Dear colleague,

The fraction of an aerosol that passes through a cooled, well-mixed pipe is $P=(T_{\rm out}/T_{\rm in})^{\mathrm{Pr}\,K}$, where Pr is the Prandtl number of the gas and $K$ the thermophoretic coefficient of the particles. For a model of the titania aerosol at your scrubber inlet, with the assumed parameters listed below, the wall collects 8.19 % of the particles of diameter 100 nm in 1 m of pipe. In an infinitely long pipe at the same $K$ it collects 27.8 %.

## Premises and the law

An ideal gas flows steadily, with mass flow $\dot m$ and uniform pressure $p$, through a pipe of diameter $D$ and length $L$. Its viscosity $\mu$, conductivity $k$ and specific heat $c_p$ are constant. Its density is $\rho$, and I write $\nu=\mu/\rho$ and $\mathrm{Pr}=\mu c_p/k$. Temperatures are absolute. The wall is dry and colder than the gas, and the heat balance contains no radiation, reaction, phase change, viscous heating or axial conduction.

The particles are dilute spheres of diameter $d$. They have no inertia or Brownian motion, do not settle, grow or coagulate, and stick when they reach the wall. Relative to the gas they drift with the velocity

$$\mathbf v=-K\nu\,\frac{\nabla T}{T}.$$

"Well mixed" means that the temperature $T$ and the number of particles per unit mass of gas, $Y$, are uniform over the cross-section outside a thin wall film. The film carries no axial flow. Heat crosses it by conduction and particles cross it by drift.

With $g=|\nabla T|$ in the film, the heat flux to the wall is $q=kg$ and the particle flux is

$$J=\rho Y\,\frac{K\nu g}{T}=\beta\,\frac{Yq}{c_pT},\qquad \beta\equiv\mathrm{Pr}\,K .$$

Both $J$ and $q$ are constant across the thin film. We may therefore evaluate this relation at its outer edge, where $Y$ and $T$ have their bulk values. The balances along the axis $x$ are

$$\dot m c_p\frac{dT}{dx}=-\pi Dq,\qquad \dot m\frac{dY}{dx}=-\pi DJ .$$

Dividing one by the other removes the wall gradient:

$$\frac{d\ln Y}{d\ln T}=\beta. \tag{1}$$

The penetration is the ratio of the particle flows $\dot mY$ at outlet and inlet. For constant $\beta$,

$$P=\frac{Y_{\rm out}}{Y_{\rm in}}=\left(\frac{T_{\rm out}}{T_{\rm in}}\right)^{\beta}=e^{-\beta G},\qquad G\equiv\ln\frac{T_{\rm in}}{T_{\rm out}}. \tag{2}$$

No heat-transfer law was used. Length, diameter, flow and the distribution of cooling along the wall thus act on $P$ through $T_{\rm out}$.

## Dimensional analysis

To find $T_{\rm out}$, take $q=h(T-T_w)$ with a constant heat-transfer coefficient $h$ and wall temperature $T_w$. The density has dropped out through $\rho\nu=\mu$, so at fixed $\dot m$ and $h$ the pressure acts through $K$ alone.

The nine quantities $\dot m, D, L, \mu, k, c_p, h, T_{\rm in}, T_w$ contain four independent dimensions. They form five groups: $\mathrm{Re}=4\dot m/(\pi D\mu)$, Pr, $\mathrm{Nu}=hD/k$, $L/D$ and $T_w/T_{\rm in}$. With $K$ there are six. The balances reduce these to three, namely $\beta$ and

$$\theta=\frac{T_w}{T_{\rm in}},\qquad N=\frac{L}{\ell}=\frac{4\,\mathrm{Nu}}{\mathrm{Re}\,\mathrm{Pr}}\frac LD ,$$

where $\ell=\dot m c_p/(\pi Dh)$ is the cooling length. The heat balance makes $T-T_w$ decay as $e^{-x/\ell}$. With $\delta=1-\theta$,

$$P=\left(\theta+\delta e^{-N}\right)^{\beta}. \tag{3}$$

For a turbulent core I assume $\mathrm{Nu}=c_0\mathrm{Re}^{4/5}$, with an assumed $c_0$ of 0.02. Then $N\propto L\,\dot m^{-1/5}D^{-4/5}$, so a fast flow or a wide pipe acts as a short pipe does.

## Short and long pipes

Expanding $G=-\ln(\theta+\delta e^{-N})$ for small $N$ gives

$$G=\delta N\left[1-\tfrac12\theta N+O(N^2)\right]. \tag{4}$$

The captured fraction starts as $1-P\simeq\beta\delta N$, proportional to $L\,\dot m^{-1/5}D^{-4/5}$. For $(\delta/\theta)e^{-N}\ll1$ we have instead

$$G=\ln\frac1\theta-\frac{\delta}{\theta}e^{-N}+O(e^{-2N}). \tag{5}$$

The penetration approaches the floor $P_\infty=\theta^\beta$ from above, with relative excess $\beta(\delta/\theta)e^{-N}$. The floor contains neither the flow nor the dimensions of the pipe.

The leading terms of (4) and (5) meet at

$$N_\times=\frac{\ln(1/\theta)}{1-\theta},$$

which is independent of $\beta$ and hence common to all particle sizes. For weak cooling $N_\times\simeq1+\delta/2$. For a very cold wall it grows as $\ln(1/\theta)$.

The slope $dG/dN=1-T_w/T_{\rm out}$ is positive and decreasing, so $G$ lies below both leading terms. With $P(x)$ the fraction still airborne at $x$, the fraction deposited per unit length is

$$-\frac{dP}{dx}=\frac{\beta}{\ell}\,P(x)\left(1-\frac{T_w}{T(x)}\right).$$

Both variable factors fall downstream. The deposit is therefore heaviest at the entrance, where this rate equals $\beta\delta/\ell$. Inverting (3), a fraction $f$ of the limiting capture $1-P_\infty$ has been collected at

$$N_f=\ln\frac{\delta}{\left[1-f(1-P_\infty)\right]^{1/\beta}-\theta}.$$

## Weak and strong cooling

Put $w=1-e^{-N}$, so that $P=(1-\delta w)^\beta$. For small $\delta w$,

$$1-P=\beta\,\delta w\left[1+\tfrac12(1-\beta)\,\delta w+\dots\right].$$

Since $\delta w=(T_{\rm in}-T_{\rm out})/T_{\rm in}$, the capture is to first order $\beta$ times the fractional temperature drop. The correction is positive for $\beta<1$ and negative for $\beta>1$. At $\beta=1$ the linear law holds to all orders.

For a cold wall, factor (3) differently:

$$P=e^{-\beta N}\left[1+\theta(e^N-1)\right]^\beta=e^{-\beta N}\left[1+\beta\theta(e^N-1)+\dots\right].$$

As $\theta\to0$ the pipe becomes an exponential filter with decay length $\ell/\beta$. The expansion variable reaches one at $\theta_\times=1/(e^N-1)$, which lies in the range $\theta<1$ when $N>\ln2$. At $\theta_\times$ the penetration is $2^\beta e^{-\beta N}$. Cooling the wall further can thus lower $P$ by at most a factor $2^\beta$.

## Small and large exponent

For $\beta G\ll1$, equation (2) gives

$$1-P=\beta G\left(1-\tfrac12\beta G+\dots\right).$$

The crossover to strong removal, $P=1/e$, lies at $\beta_\times=1/G$. No length of pipe brings $\beta_\times$ below $1/\ln(1/\theta)$.

For large $\beta$, hold $z=\beta\delta N$ fixed in (4):

$$\ln P=-z+\frac{\theta z^2}{2\beta\delta}+O(\beta^{-2}).$$

The particles are then removed over the length $\ell/(\beta\delta)$, before the gas has cooled appreciably. For $\beta\le1$, in contrast, (2) gives $P\ge T_{\rm out}/T_{\rm in}>\theta$, so the capture stays below $\delta$. For any $\beta$, reaching a target penetration $P_*$ requires $T_{\rm in}/T_w>P_*^{-1/\beta}$.

## Particle size and conductivity

The particle brings two more groups. They are the conductivity ratio $\Lambda=k/k_p$, with $k_p$ the conductivity of the particle, and the Knudsen number $\mathrm{Kn}=2\lambda/d$. I define the mean free path by $\lambda=(\mu/p)\sqrt{\pi k_BT/2M}$, with $M$ the mass of a gas molecule. As the model for $K$ at all Kn, I adopt Talbot's interpolation form,

$$K=2C_s\,\frac{s}{1+2s}\,\frac{1+\mathrm{Kn}\,(A_1+A_2e^{-A_3/\mathrm{Kn}})}{1+3C_m\mathrm{Kn}},\qquad s=\Lambda+C_t\mathrm{Kn}. \tag{6}$$

The assumed coefficients are $C_s$ = 1.2, $C_t$ = 2.2, $C_m$ = 1.2, $A_1$ = 1.2, $A_2$ = 0.4 and $A_3$ = 0.9. For $\Lambda\ll1$ there are three size regimes.

**Small particles.** Expanding each factor of (6) in $1/\mathrm{Kn}$ gives

$$K\simeq K_\infty\left(1-\frac{b}{\mathrm{Kn}}\right),\qquad K_\infty=\frac{C_s(A_1+A_2)}{3C_m},$$

$$b=\frac1{2C_t}+\frac1{3C_m}-\frac{1-A_2A_3}{A_1+A_2}.$$

Here $K_\infty$ = 0.533 and $b$ = 0.105. The conductivity of the particle appears in neither term.

**Intermediate particles.** For $\Lambda/C_t\ll\mathrm{Kn}\ll1/(2C_t+3C_m)$,

$$K\simeq2C_sC_t\mathrm{Kn}\left[1+\frac{\Lambda}{C_t\mathrm{Kn}}-(2C_t+3C_m-A_1)\,\mathrm{Kn}\right].$$

The leading term scales as $1/(pd)$.

**Large particles.** For $\mathrm{Kn}\ll\Lambda/C_t$,

$$K\simeq K_0\left[1+\left(\frac{C_t}{\Lambda(1+2\Lambda)}+A_1-3C_m\right)\mathrm{Kn}\right],\qquad K_0=\frac{2C_s\Lambda}{1+2\Lambda}.$$

The intermediate leading term meets the two plateaus at $\mathrm{Kn}_0=K_0/(2C_sC_t)$ and $\mathrm{Kn}_\infty=K_\infty/(2C_sC_t)$.

The conductivity enters (6) through $s/(1+2s)$. This factor is $s(1-2s+\dots)$ for small $s$ and $\tfrac12[1-1/(2s)+\dots]$ for large $s$, with the crossover at $s=1/2$. The sensitivity to the conductivity ratio is

$$\frac{\partial\ln K}{\partial\ln\Lambda}=\frac{\Lambda}{s(1+2s)}. \tag{7}$$

Since $\mathrm{Kn}\propto\sqrt T$, the exponent changes along the pipe, and (1) integrates to $\ln P=-\int\beta\,d\ln T$, taken from $T_{\rm out}$ to $T_{\rm in}$. Expand $\beta$ about the midpoint of this interval in $\ln T$, which is $T_g=\sqrt{T_{\rm in}T_{\rm out}}$. The odd terms cancel, leaving

$$\ln P=-G\left[\beta(T_g)+\frac{G^2}{24}\,\frac{d^2\beta}{d(\ln T)^2}\bigg|_{T_g}+O(G^4)\right]. \tag{8}$$

I therefore evaluate $K$ at $T_g$ when using (2). The length still enters through $T_{\rm out}$ alone.

## Numbers for the scrubber inlet

Take the dry, cooled section ahead of the spray, with $D$ = 40 mm and $L$ = 1 m. The flow is 0.01 kg/s at 100 kPa, the gas enters at 750 K, and the wall is at 300 K.

The model gas has a molecular mass of 28 amu and the assumed properties $\mu$ = 2.5 × 10⁻⁵ Pa s, $k$ = 0.04 W/(m K) and $c_p$ = 1100 J/(kg K). The titania is represented by spheres with an assumed conductivity of 5 W/(m K). All the results below belong to this model.

The gas side gives Re = 1.27 × 10⁴, Pr = 0.688, Nu = 38.5 and $\ell$ = 2.28 m. Hence $N$ = 0.439 and $\theta$ = 0.400, the outlet temperature is 590 K, and $G$ = 0.240. At $T_g$ = 665 K the mean free path is 139 nm.

With $\Lambda$ = 0.00800, the size crossovers are $\mathrm{Kn}_0$ = 0.00358 and $\mathrm{Kn}_\infty$ = 0.101. The latter corresponds to a diameter of 2760 nm. Equations (2) and (6) give:

| $d$ (nm) | Kn | $K$ | $\beta$ | $1-P$ (%) |
|---|---|---|---|---|
| 30 | 9.28 | 0.528 | 0.363 | 8.34 |
| 100 | 2.79 | 0.518 | 0.356 | 8.19 |
| 1000 | 0.279 | 0.444 | 0.305 | 7.07 |
| 3000 | 0.0928 | 0.298 | 0.205 | 4.79 |

The first two rows lie near the plateau $K_\infty$, where the pipe hardly sorts by size. The sensitivity (7) is 9.8 × 10⁻⁵ at 100 nm and 0.026 at 3000 nm, so the assumed particle conductivity has little influence on the table. At 1000 nm, the second term of (8) has a magnitude of 1.3 × 10⁻⁴ relative to the first.

Now vary the length, holding $\beta$ at its value in the 100 nm row. The last column uses the two-term expansions of $G$ in $P=e^{-\beta G}$.

| $L$ (m) | $N$ | $T_{\rm out}$ (K) | $1-P$ from (3) (%) | $1-P$ from expansion (%) |
|---|---|---|---|---|
| 0.3 | 0.132 | 694 | 2.70 | 2.71, by (4) |
| 1 | 0.439 | 590 | 8.19 | 8.21, by (4) |
| 3.48 | 1.53 | 398 | 20.2 | crossover $N_\times$ |
| 10 | 4.39 | 306 | 27.4 | 27.4, by (5) |

Your section lies on the short side of the crossover. Its entrance collects at a rate of 9.39 % of the incoming particles per metre. Doubling the flow lowers the total capture from 8.19 % to 7.26 %. Collecting 90 % of the limiting capture would take 5.90 m of pipe.

The exponent is far below $\beta_\times$ = 4.17. To remove half of these particles, even an infinitely long pipe would need $T_{\rm in}/T_w$ of at least 7.00, against the 2.50 available. Most of the aerosol therefore reaches the spray at any length.

How much more would a longer pipe collect? The plot shows the capture from (3) against $L$ for the 100 nm particles, at fixed $\beta$ = 0.356, $\theta$ = 0.400 and $\ell$ = 2.28 m, together with the leading short-pipe form $G=\delta N$ and the limit $1-P_\infty$, which meet at 3.48 m. The capture lies below both: it first grows in proportion to $L$, reaches 8.19 % at the length of your section, and levels off toward 27.8 % beyond the crossover as the gas approaches the wall temperature.

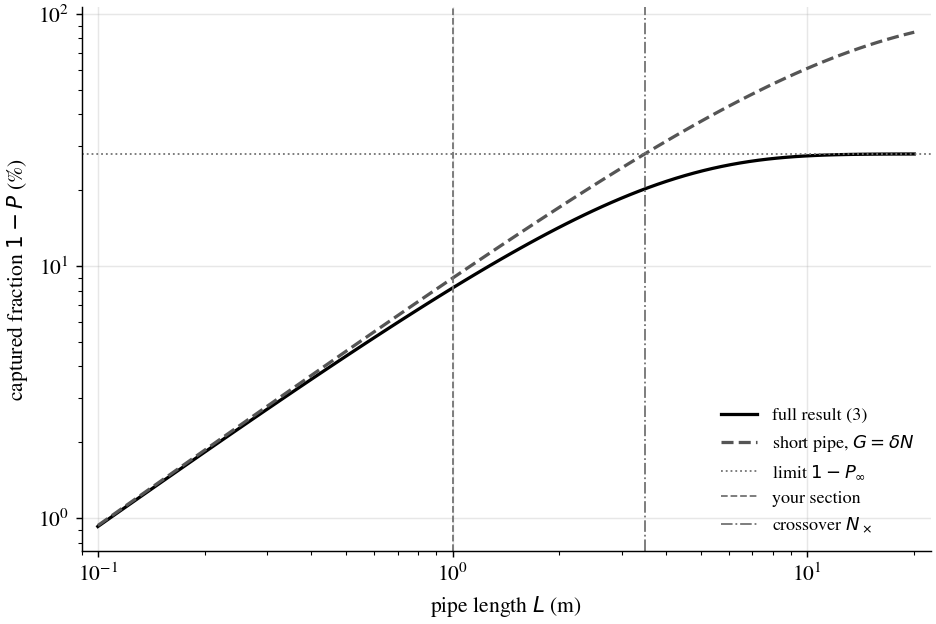

## What your counters will read

The number per unit volume is $n=\rho Y$, and $\rho\propto1/T$ at uniform pressure. Concentrations taken at the local gas temperatures thus obey

$$\frac{n_{\rm out}}{n_{\rm in}}=\left(\frac{T_{\rm out}}{T_{\rm in}}\right)^{\beta-1}.$$

For $\beta<1$ the concentration rises along the pipe, because the gas contracts faster than it loses particles. For the 100 nm particles this ratio is 1.17, while $P$ = 0.918.

To obtain $P$, refer both concentrations to the same gas density. At constant $\beta$, runs with different lengths, flows and wall temperatures then fall on one straight line of $\ln P$ against $\ln(T_{\rm out}/T_{\rm in})$. The line passes through the origin, and its slope is $\mathrm{Pr}\,K$.